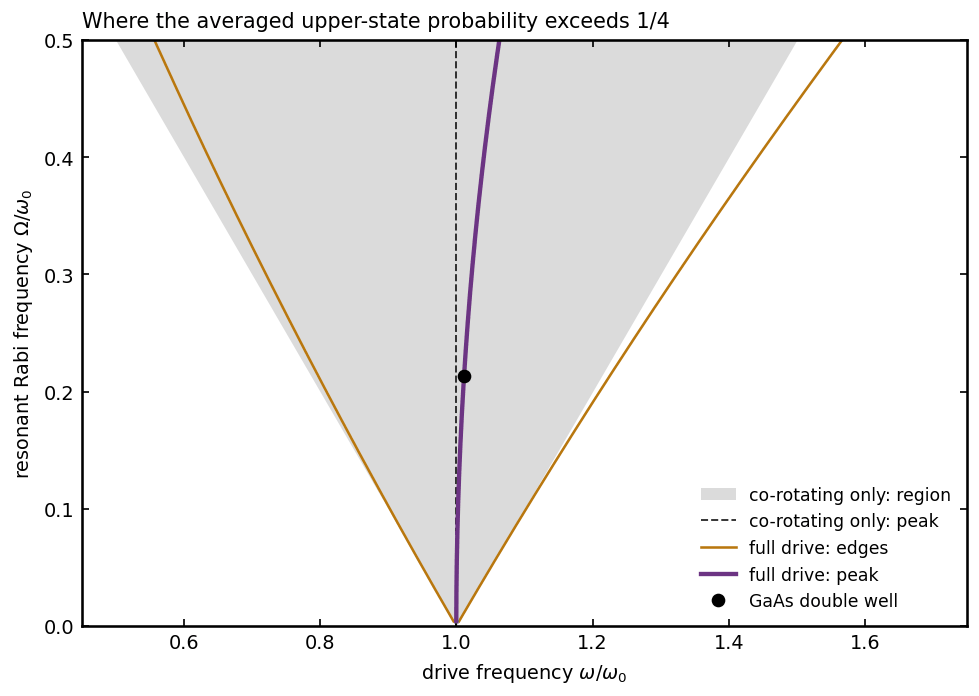

Drive an undamped two-level system, with gap $\omega_0$ (taking $\hbar=1$), by a field oscillating along a fixed line. Such a field is the sum of two halves rotating in opposite senses. The map shows where the upper-state probability, averaged over long times and starting phases, exceeds half its maximum of $1/2$.

Begin with the co-rotating half alone. Its grey wedge opens symmetrically about the dashed line, with full width $2\Omega$: the drive broadens the resonance but leaves its centre in place.

Now restore the counter-rotating half. Along the top border, both orange edges lie to the right of the grey ones, by similar amounts. Their separation is still about $1.0\,\omega_0$, so the resonance has moved almost without widening.

The purple curve tracks its centre. Follow it down from the top to half that drive strength: only about a quarter of the displacement from the dashed line remains. This quadratic growth is the mark of a second-order level shift. Seen from the co-rotating frame, the added half oscillates at $2\omega$. It pushes the two levels apart by $(\Omega/2)^2/(2\omega)$ each, so

$$\omega_{\rm res}-\omega_0\simeq\frac{\Omega^2}{4\omega_0}.$$

The black dot places a modelled GaAs double well on this curve. Compare its displacement with the wedge's width at that height: a few per cent.